# Worldline spin factor and the Euler–Heisenberg Lagrangian

## Premises and conventions

I want the effective Lagrangian that a Dirac field induces for a constant electromagnetic field, and from its imaginary part the rate at which that field creates pairs. I work from four premises.

1. A Dirac field of mass $m>0$ and charge $-e$, with $e>0$, is minimally coupled to a prescribed classical field. I include no photon exchange and no reaction of the pairs on the field, so the effective action is a single fermion loop.
2. The electric and magnetic fields are uniform, constant and parallel to the $x_3$ axis, with magnitudes $E$ and $B$. The volume $V$ and the duration $\Delta t$ are large, and I keep the part of the effective action proportional to $V\Delta t$.
3. The units are Heaviside–Lorentz with $\hbar=c=1$, so that $\alpha=e^2/4\pi$. I restore SI units for the numerical illustration.
4. The vacuum amplitude is defined in Euclidean space. I continue it to real time by setting $x_4=e^{i\varphi}t$ and raising $\varphi$ from $0$ to $\pi/2$.

Greek indices run from 1 to 4, and repeated ones are summed. The Euclidean Dirac matrices are Hermitian and obey $\{\gamma_\mu,\gamma_\nu\}=2\delta_{\mu\nu}$. The covariant derivative is $D_\mu=\partial_\mu+ieA_\mu$, so that $[D_\mu,D_\nu]=ieF_{\mu\nu}$. The Euclidean field tensor consists of two blocks,

$$F_{12}=-F_{21}=B,\qquad F_{34}=-F_{43}=\mathcal E ,$$

with $\mathcal E$ real until Step 7. The Maxwell Lagrangian is $\mathcal L_0=-\tfrac14F_{\mu\nu}F_{\mu\nu}=-\tfrac12(B^2+\mathcal E^2)$. It takes its real-time form $\tfrac12(E^2-B^2)$ when $\mathcal E^2=-E^2$.

I define the induced Lagrangian $\mathcal L_1$ by writing the ratio of the vacuum amplitudes with and without the field as $\exp(V_4\mathcal L_1)$, where $V_4$ is the Euclidean four-volume. At $\varphi=\pi/2$ the four-volume becomes $iV\Delta t$ and the amplitude becomes $\exp(iV\Delta t\,\mathcal L_1)$.

## Step 1. From the determinant to a proper-time integral

The Gaussian integral over the Dirac field gives $\det(\gamma_\mu D_\mu+m)$. The matrix $\gamma_5=\gamma_1\gamma_2\gamma_3\gamma_4$ squares to one and anticommutes with every $\gamma_\mu$. Conjugating with it reverses the sign of $\gamma_\mu D_\mu$ and leaves the determinant unchanged. Multiplying the two equal determinants, I get

$$\left[\det(\gamma_\mu D_\mu+m)\right]^2=\det(H+m^2),\qquad H=-(\gamma_\mu D_\mu)^2 .$$

The operator $\gamma_\mu D_\mu$ is anti-Hermitian, so $H$ is non-negative. I split $\gamma_\mu\gamma_\nu$ into its symmetric part $\delta_{\mu\nu}$ and its antisymmetric part. The antisymmetric part picks out the commutator of the covariant derivatives:

$$H=-D_\mu D_\mu-\frac{ie}{2}F_{\mu\nu}\gamma_\mu\gamma_\nu . \tag{1}$$

The first term is the Klein–Gordon operator, and the second couples the spin to the field.

For positive $a$ and $b$, Frullani's integral gives $\ln(a/b)=-\int_0^\infty dT\,(e^{-aT}-e^{-bT})/T$. I apply it to $\ln\det=\operatorname{Tr}\ln$, call the field-free operator $H_0$, and regulate the integral with a lower limit $T_{\min}$:

$$V_4\mathcal L_1=-\frac12\int_{T_{\min}}^\infty\frac{dT}{T}\,e^{-m^2T}\,\operatorname{Tr}\left(e^{-TH}-e^{-TH_0}\right). \tag{2}$$

The factor $\tfrac12$ undoes the squaring of the determinant. The proper time $T$ has the dimension of an inverse mass squared.

## Step 2. The worldline representation

For constant $F_{\mu\nu}$ the spin term in (1) does not depend on position, and it commutes with the orbital term. The trace therefore factorises into an orbital trace and a spin factor $\Phi$:

$$\operatorname{Tr}e^{-TH}=\operatorname{Tr}_x\!\left(e^{TD_\mu D_\mu}\right)\Phi,\qquad \Phi=\operatorname{tr}\exp\left(\frac{ieT}{2}F_{\mu\nu}\gamma_\mu\gamma_\nu\right). \tag{3}$$

The orbital operator $-D_\mu D_\mu=(p+eA)^2$ is the Hamiltonian of a particle of mass $\tfrac12$ in four dimensions. Feynman's formula writes its trace as an integral over closed paths:

$$\operatorname{Tr}_x e^{TD_\mu D_\mu}=\int_{x(T)=x(0)}\mathcal Dx\;e^{-S_x},\qquad S_x=\int_0^T d\tau\left(\frac{\dot x_\mu\dot x_\mu}{4}+ieA_\mu\dot x_\mu\right). \tag{4}$$

I fix the measure by the free trace, which is $V_4\int d^4p\,(2\pi)^{-4}e^{-Tp^2}=V_4/(4\pi T)^2$.

To turn the spin factor into a path integral, I introduce $\hat\chi=(\gamma_1+i\gamma_2)/2$. The Clifford algebra gives

$$\hat\chi^2=0,\qquad \{\hat\chi,\hat\chi^\dagger\}=1,\qquad i\gamma_1\gamma_2=[\hat\chi^\dagger,\hat\chi].$$

Thus $\hat\chi$ annihilates a fermionic oscillator, and the magnetic spin term of (1) is the symmetrically ordered oscillator Hamiltonian $-eB[\hat\chi^\dagger,\hat\chi]$. The pair $\gamma_3,\gamma_4$ supplies a second oscillator. The four states of the two oscillators are the four spinor components.

The trace of a fermionic evolution operator is a coherent-state integral over Grassmann paths that are antiperiodic in $\tau$. With Grassmann variables $\psi_\mu(\tau)$ standing for $\gamma_\mu/\sqrt2$, it reads

$$\Phi=\int_{\psi(T)=-\psi(0)}\mathcal D\psi\;e^{-S_\psi},\qquad S_\psi=\int_0^T d\tau\left(\frac12\psi_\mu\dot\psi_\mu-ieF_{\mu\nu}\psi_\mu\psi_\nu\right). \tag{5}$$

I fix this measure by the free value $\Phi=\operatorname{tr}1=4$. Symmetric ordering corresponds to combining each positive frequency with its negative in the mode product, and I verify this prescription in Step 4.

Varying the two actions gives the classical equations

$$\ddot x_\mu=2ieF_{\mu\nu}\dot x_\nu,\qquad \dot\psi_\mu=2ieF_{\mu\nu}\psi_\nu .$$

The spin variable obeys the same linear equation as the velocity, so the same frequency enters both integrals, while their boundary conditions differ. Both actions are quadratic and separate into a part for the 12 plane and a part for the 34 plane. It is enough to treat one plane with field strength $f$, which stands for $B$ or $\mathcal E$, and to define

$$z=efT .$$

## Step 3. The bosonic integral in one plane

I choose the gauge $A_1=-fx_2/2$, $A_2=fx_1/2$ and combine the coordinates into $u=x_1+ix_2$. Then $\dot x_1^2+\dot x_2^2=|\dot u|^2$, and the coupling is $A_1\dot x_1+A_2\dot x_2=\tfrac f2\operatorname{Im}(\bar u\dot u)$. A closed path has the expansion

$$u(\tau)=u_0+\sum_{n\ne0}c_ne^{i\omega_n\tau},\qquad \omega_n=\frac{2\pi n}{T}.$$

The centre $u_0$ drops out of the action because $\dot u$ integrates to zero around the loop. Its integral gives the area of the plane, which is already contained in $V_4$. By the orthogonality of the modes, the action for this plane is

$$S_x=T\sum_{n\ne0}|c_n|^2\left(\frac{\omega_n^2}{4}+\frac{ief\omega_n}{2}\right)=T\sum_{n\ne0}|c_n|^2\,\frac{\omega_n^2}{4}\left(1+\frac{2ief}{\omega_n}\right).$$

Each complex amplitude contributes $\int d^2c\,e^{-a|c|^2}=\pi/a$, which holds because the real part of each coefficient $a$ is positive. I divide by the same integral at $f=0$ and combine $n$ with $-n$:

$$\prod_{n\ne0}\left(1+\frac{2ief}{\omega_n}\right)^{-1}=\prod_{n=1}^\infty\left(1+\frac{z^2}{\pi^2n^2}\right)^{-1}=\frac{z}{\sinh z}. \tag{6}$$

The last equality is Euler's product for the hyperbolic sine.

I check (6) against the spectrum. For $f>0$ the Landau levels of $(p+eA)^2$ in the plane are $ef(2l+1)$ with $l=0,1,2,\dots$, each with $ef/2\pi$ states per unit area. The trace per unit area is a geometric series,

$$\frac{ef}{2\pi}\sum_{l=0}^\infty e^{-(2l+1)z}=\frac{ef}{4\pi\sinh z}=\frac1{4\pi T}\,\frac{z}{\sinh z}.$$

This is the free two-dimensional trace $1/4\pi T$ multiplied by (6).

## Step 4. The Grassmann integral in one plane

I set $\chi=(\psi_1+i\psi_2)/\sqrt2$ and $\bar\chi=(\psi_1-i\psi_2)/\sqrt2$. Anticommutativity gives

$$\bar\chi\chi=i\psi_1\psi_2,\qquad \bar\chi\dot\chi=\frac12\left(\psi_1\dot\psi_1+\psi_2\dot\psi_2\right)+\frac i2\frac{d}{d\tau}(\psi_1\psi_2).$$

The product of two antiperiodic functions is periodic, so the total derivative integrates to zero. The coupling in (5) is $-2ief\psi_1\psi_2=-2ef\bar\chi\chi$, and the action for this plane becomes

$$S_\psi=\int_0^Td\tau\;\bar\chi\left(\frac{d}{d\tau}-2ef\right)\chi .$$

Antiperiodic modes have the frequencies $\tilde\omega_n=(2n+1)\pi/T$, with $n$ any integer, and none of these vanishes. A Gaussian Grassmann integral equals the determinant of its kernel, whose eigenvalues here are $i\tilde\omega_n-2ef$. I divide by the free determinant and combine $\tilde\omega_n$ with $-\tilde\omega_n$:

$$\prod_{n=-\infty}^{\infty}\left(1+\frac{2ief}{\tilde\omega_n}\right)=\prod_{n=0}^\infty\left(1+\frac{4z^2}{(2n+1)^2\pi^2}\right)=\cosh z . \tag{7}$$

The last equality is Euler's product for the hyperbolic cosine. Including both planes and the free normalisation, I obtain the spin factor

$$\Phi=4\cosh(eBT)\cosh(e\mathcal ET). \tag{8}$$

The matrix trace in (3) gives an independent check. The matrices $i\gamma_1\gamma_2$ and $i\gamma_3\gamma_4$ commute, and each squares to one. The exponential in (3) is therefore

$$\left[\cosh(eBT)+i\gamma_1\gamma_2\sinh(eBT)\right]\left[\cosh(e\mathcal ET)+i\gamma_3\gamma_4\sinh(e\mathcal ET)\right].$$

Since $\gamma_1\gamma_2$, $\gamma_3\gamma_4$ and $\gamma_5$ are traceless, the trace is (8). This confirms both the antiperiodic boundary condition and the pairing of frequencies.

## Step 5. Assembling the Euclidean Lagrangian

By (6) and (7), each plane contributes $(z/\sinh z)\cosh z=z/\tanh z$. The full trace is

$$\operatorname{Tr}e^{-TH}=\frac{4V_4}{(4\pi T)^2}\,\frac{eBT}{\tanh(eBT)}\,\frac{e\mathcal ET}{\tanh(e\mathcal ET)} .$$

I insert this in (2). The numerical factors combine to $-\tfrac12\cdot4/(16\pi^2)=-1/8\pi^2$, and the field-free trace supplies the term $-1$:

$$\mathcal L_1=-\frac1{8\pi^2}\int_{T_{\min}}^\infty\frac{dT}{T^3}\,e^{-m^2T}\left[\frac{(eBT)(e\mathcal ET)}{\tanh(eBT)\tanh(e\mathcal ET)}-1\right]. \tag{9}$$

At large $T$ the bracket grows no faster than $T^2$, so the mass factor makes the upper end converge.

## Step 6. Charge renormalisation

At small $T$ I use the series

$$\frac{z}{\tanh z}=1+\frac{z^2}{3}-\frac{z^4}{45}+O(z^6). \tag{10}$$

The bracket in (9) begins with $(eT)^2(B^2+\mathcal E^2)/3$. This term contributes

$$-\frac12(B^2+\mathcal E^2)\,\frac{e^2J}{12\pi^2},\qquad J=\int_{T_{\min}}^\infty\frac{dT}{T}\,e^{-m^2T},$$

and $J$ diverges logarithmically as $T_{\min}\to0$. The contribution has the form of the Maxwell Lagrangian. Added to $\mathcal L_0$, it multiplies the latter by $Z=1+e^2J/12\pi^2$.

I now regard the charge and the fields used so far as bare quantities, and define $F^{\rm ren}_{\mu\nu}=Z^{1/2}F_{\mu\nu}$ and $e^{\rm ren}=Z^{-1/2}e$. The Maxwell term regains its standard normalisation. The products $eB$ and $e\mathcal E$ are unchanged, and the rest of (9) depends on the charge and the fields through these products. From here on I use the renormalised quantities and drop the label.

What remains is (9) with $(eT)^2(B^2+\mathcal E^2)/3$ subtracted inside the bracket. I call it $\mathcal L$, so that the total Lagrangian is $\mathcal L_0+\mathcal L$. The subtracted bracket is of order $T^4$ and the integrand is of order $T$, which allows me to set $T_{\min}=0$.

## Step 7. Continuation to a real electric field

Under $x_4=e^{i\varphi}t$ the two-form $F_{34}\,dx_3\wedge dx_4$ becomes $e^{i\varphi}\mathcal E\,dx_3\wedge dt$. Holding its coefficient at the real value $E$ means that $\mathcal E=e^{-i\varphi}E$. The overall sign of $\mathcal E$ has no effect, because the integrand is even in it.

The electric factor has poles at $T=\pm i\,e^{i\varphi}\,n\pi/eE$, with $n=1,2,\dots$. As $\varphi$ rises from $0$ to $\pi/2$, one row of poles turns from the positive imaginary axis to the negative real axis. The other turns from the negative imaginary axis to the positive real axis, which it reaches from below. The poles of the magnetic factor stay on the imaginary axis.

The open first quadrant of the $T$ plane is thus free of poles throughout the continuation, and $e^{-m^2T}$ decays along every ray in it. By Cauchy's theorem I can turn the path of integration, at $\varphi=0$, into a ray $C$ with $0<\arg T<\pi/2$, and then raise $\varphi$ without meeting a singularity.

At $\varphi=\pi/2$ I have $\mathcal E=-iE$, so $\mathcal E^2=-E^2$ and $e\mathcal ET/\tanh(e\mathcal ET)=eET/\tan(eET)$. The result is the Euler–Heisenberg Lagrangian:

$$\boxed{\;\mathcal L=-\frac1{8\pi^2}\int_C\frac{dT}{T^3}\,e^{-m^2T}\left[\frac{(eBT)(eET)}{\tanh(eBT)\tan(eET)}-\frac{(eT)^2}{3}(B^2-E^2)-1\right]\;} \tag{11}$$

The ray can be lowered onto the positive real axis, provided that it passes above the poles at $T_n=n\pi/eE$. This prescription is part of the result, since for $E>0$ the integral along the real axis itself is undefined. Equation (11) holds under premises 1–4, with no expansion in the field strength.

## Step 8. The weak-field limit

I now add the condition $eE,\,eB\ll m^2$. On the ray $C$ the bracket is analytic at the origin and grows no faster than a power of $T$. Watson's lemma then gives the asymptotic expansion of (11) by termwise integration of the Taylor series.

With $z=eBT$ and $y=eET$, equation (10) and its continuation give

$$\left(1+\frac{z^2}3-\frac{z^4}{45}+\dots\right)\left(1-\frac{y^2}3-\frac{y^4}{45}-\dots\right)=1+\frac{z^2-y^2}{3}-\frac{z^4+y^4+5z^2y^2}{45}+\dots$$

The cross term is $-z^2y^2/9$, which accounts for the 5. The two subtractions in (11) remove the terms of order zero and two. In the quartic term I write $z^4+y^4+5z^2y^2=(y^2-z^2)^2+7z^2y^2$. The remaining integral is $\int_C dT\,T\,e^{-m^2T}=1/m^4$, so

$$\mathcal L^{(4)}=\frac{e^4}{360\pi^2m^4}\left[(E^2-B^2)^2+7E^2B^2\right].$$

For parallel fields $E^2B^2=(\mathbf E\cdot\mathbf B)^2$. With $e^4=16\pi^2\alpha^2$ this becomes

$$\boxed{\;\mathcal L^{(4)}=\frac{2\alpha^2}{45m^4}\left[(\mathbf E^2-\mathbf B^2)^2+7(\mathbf E\cdot\mathbf B)^2\right]\;} \tag{12}$$

Both $\mathbf E^2-\mathbf B^2$ and $(\mathbf E\cdot\mathbf B)^2$ are Lorentz invariant, and $\mathcal L$ is a scalar. Equation (12) therefore holds in every frame reached from the parallel one by a Lorentz transformation. All Taylor coefficients of the bracket are real, as are the integrals $\int_C dT\,T^je^{-m^2T}=j!/m^{2j+2}$. No order of this expansion contributes to $\operatorname{Im}\mathcal L$.

## Step 9. The imaginary part

The probability that the vacuum remains empty is $|\exp(iV\Delta t\,\mathcal L)|^2=\exp(-wV\Delta t)$, where $w=2\operatorname{Im}\mathcal L$ is the vacuum decay rate per unit volume.

The integrand of (11) is real on the real axis, so the principal value contributes nothing to $w$. Each small semicircle above a pole is traversed clockwise and contributes $-i\pi$ times the residue. Near $T_n$ I have $1/\tan(eET)\simeq1/[eE(T-T_n)]$, and the subtraction terms are regular there. The residue of the integrand, without the prefactor $-1/8\pi^2$, is

$$\frac{eB}{T_n}\coth(eBT_n)\,e^{-m^2T_n}=\frac{e^2EB}{n\pi}\coth\left(\frac{n\pi B}{E}\right)e^{-n\pi m^2/eE}.$$

Multiplying by $(-1/8\pi^2)(-i\pi)$, summing over the poles and doubling the imaginary part, I find

$$w=\frac{e^2EB}{4\pi^2}\sum_{n=1}^\infty\frac1n\coth\left(\frac{n\pi B}{E}\right)e^{-n\pi m^2/eE}. \tag{13}$$

Every term is positive, so the contour obtained in Step 7 gives a survival probability below one.

## Step 10. The mean pair rate

To obtain the mean number of pairs, I resolve (13) into modes of the real-time Dirac equation. In the gauge $A_3=-Et$ the one-particle Hamiltonian is

$$h(t)=\hat\alpha_3\,(p_3-eEt)+K,\qquad K=\hat\alpha_1\Pi_1+\hat\alpha_2\Pi_2+\hat\beta m .$$

Here $\hat\alpha_j$ and $\hat\beta$ are the four anticommuting Dirac matrices with unit square, and $\Pi_j=p_j+eA_j$. From $[\Pi_1,\Pi_2]=-ieB$ and $\hat\alpha_1\hat\alpha_2=i\Sigma_3$, where $\Sigma_3$ has the eigenvalues $\pm1$, it follows that

$$K^2=m^2+\Pi_1^2+\Pi_2^2+eB\,\Sigma_3 .$$

With the Landau levels of Step 3, its eigenvalues are $m_k^2=m^2+2keB$, with $k=0,1,2,\dots$.

The matrix $\hat\alpha_3$ anticommutes with $K$ and so exchanges the eigenvalues $+m_k$ and $-m_k$. The Hamiltonian therefore splits into two-level blocks $(p_3-eEt)\sigma_x+m_k\sigma_z$, written with Pauli matrices. Their number per unit transverse area, at fixed $p_3$, is $g_k\,eB/2\pi$. Here $g_0=1$, because $k=0$ requires $\Sigma_3=-1$, and $g_k=2$ for $k\ge1$, where both spin orientations occur.

In the vacuum the lower level of each block is filled, and a transition to the upper level creates one pair. For a linear sweep from the distant past to the distant future at constant coupling, the Landau–Zener formula gives the transition probability

$$P_k=\exp\left(-\frac{\pi m_k^2}{eE}\right).$$

The values of $p_3$ that pass through the avoided crossing number $eE/2\pi$ per unit length and unit time. The blocks evolve independently, since the Hamiltonian is quadratic in the Dirac field. The survival probability is then the product of the factors $1-P_k$, and the mean number of pairs is the sum of the $P_k$. Per unit volume and time, the decay rate $w$ and the mean pair rate $r$ are

$$w=-\frac{e^2EB}{4\pi^2}\sum_{k=0}^\infty g_k\ln(1-P_k),\qquad r=\frac{e^2EB}{4\pi^2}\sum_{k=0}^\infty g_kP_k .$$

I expand $-\ln(1-P_k)=\sum_{n\ge1}P_k^n/n$ and use the geometric sum $\sum_kg_ke^{-2\pi nkB/E}=\coth(n\pi B/E)$. The first expression then reproduces (13) term by term. The second is its $n=1$ term:

$$r=\frac{e^2EB}{4\pi^2}\coth\left(\frac{\pi B}{E}\right)e^{-\pi m^2/eE}. \tag{14}$$

For $B\to0$ the product $B\coth(n\pi B/E)$ tends to $E/n\pi$, and (13) and (14) become

$$w=\frac{(eE)^2}{4\pi^3}\sum_{n=1}^\infty\frac{e^{-n\pi m^2/eE}}{n^2},\qquad r=\frac{(eE)^2}{4\pi^3}\,e^{-\pi m^2/eE}. \tag{15}$$

## Numerical illustration: one tenth of the critical field

I take electrons and positrons in a purely electric field. In SI units the critical field, at which $eE=m^2$ in natural units, is $E_c=m^2c^3/e\hbar$. I write $\eta=E/E_c$ and introduce the reduced Compton wavelength $\lambda=\hbar/mc$. A rate per unit volume equal to $m^4$ in natural units is $c/\lambda^4$ in SI units, so (15) becomes

$$r=\frac{c}{\lambda^4}\,\frac{\eta^2}{4\pi^3}\,e^{-\pi/\eta},\qquad \frac{w-r}{r}=\sum_{n=2}^\infty\frac{e^{-(n-1)\pi/\eta}}{n^2}.$$

For $\eta$ = 0.1 the ingredients are these.

| Quantity | Value |
|---|---|
| Critical field $E_c$ | 1.32 × 10¹⁸ V/m |
| Applied field $E$ | 1.32 × 10¹⁷ V/m |
| Length $\lambda$ | 3.86 × 10⁻¹³ m |
| Rate scale $c/\lambda^4$ | 1.35 × 10⁵⁸ m⁻³ s⁻¹ |
| Prefactor $\eta^2/4\pi^3$ | 8.06 × 10⁻⁵ |
| Exponent $\pi/\eta$ | 31.4 |
| Factor $e^{-\pi/\eta}$ | 2.27 × 10⁻¹⁴ |

The mean pair rate is

$r$ = 2.47 × 10⁴⁰ m⁻³ s⁻¹.

At this rate, a cube of side 10 nm within the uniform field yields on average 24.7 pairs in 1 fs. The poles with $n\ge2$ make the vacuum decay rate $w$ exceed $r$ by the fraction 5.7 × 10⁻¹⁵, so the two rates agree to the figures shown. The logarithmic slope of the rate is $d\ln r/d\ln E=2+\pi/\eta$, which at this field equals 33.4.

The mean pair rate $r$ for electrons and positrons is plotted against $\eta$ on logarithmic axes, from (15) for $B=0$ and from (14) for parallel magnetic fields held at $eB=m^2$ and $eB=10\,m^2$ in natural units. Near the marked value $\eta=0.1$ the factor $e^{-\pi/\eta}$ makes all three curves steep, and they flatten as $E$ approaches and passes $E_c$. The magnetic field leaves this exponential unchanged and raises the rate by the factor $(\pi B/E)\coth(\pi B/E)$, which is largest at weak electric fields.

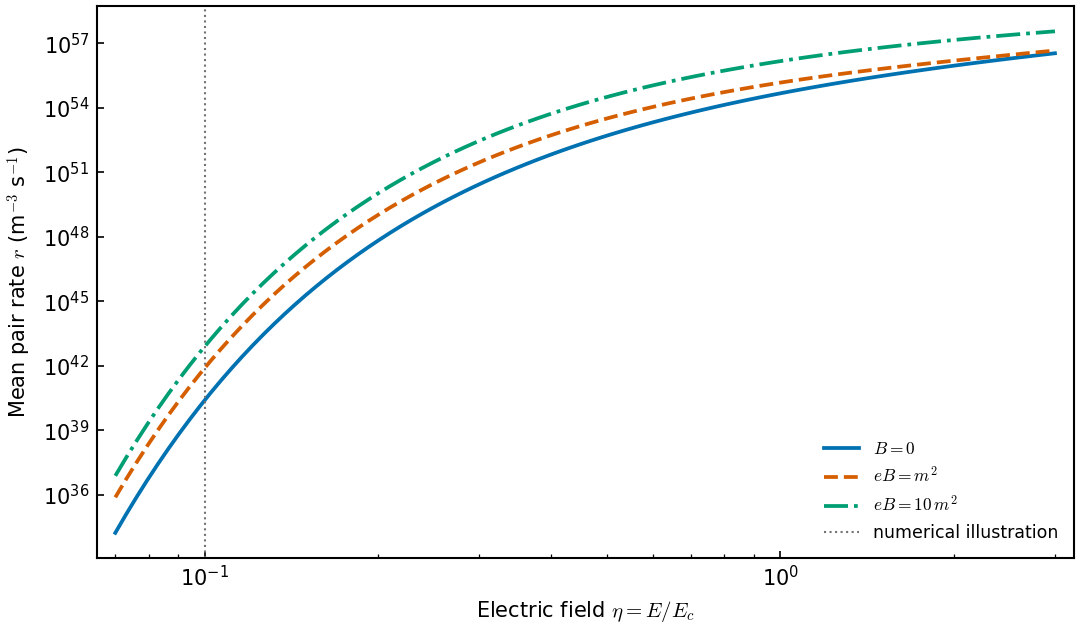

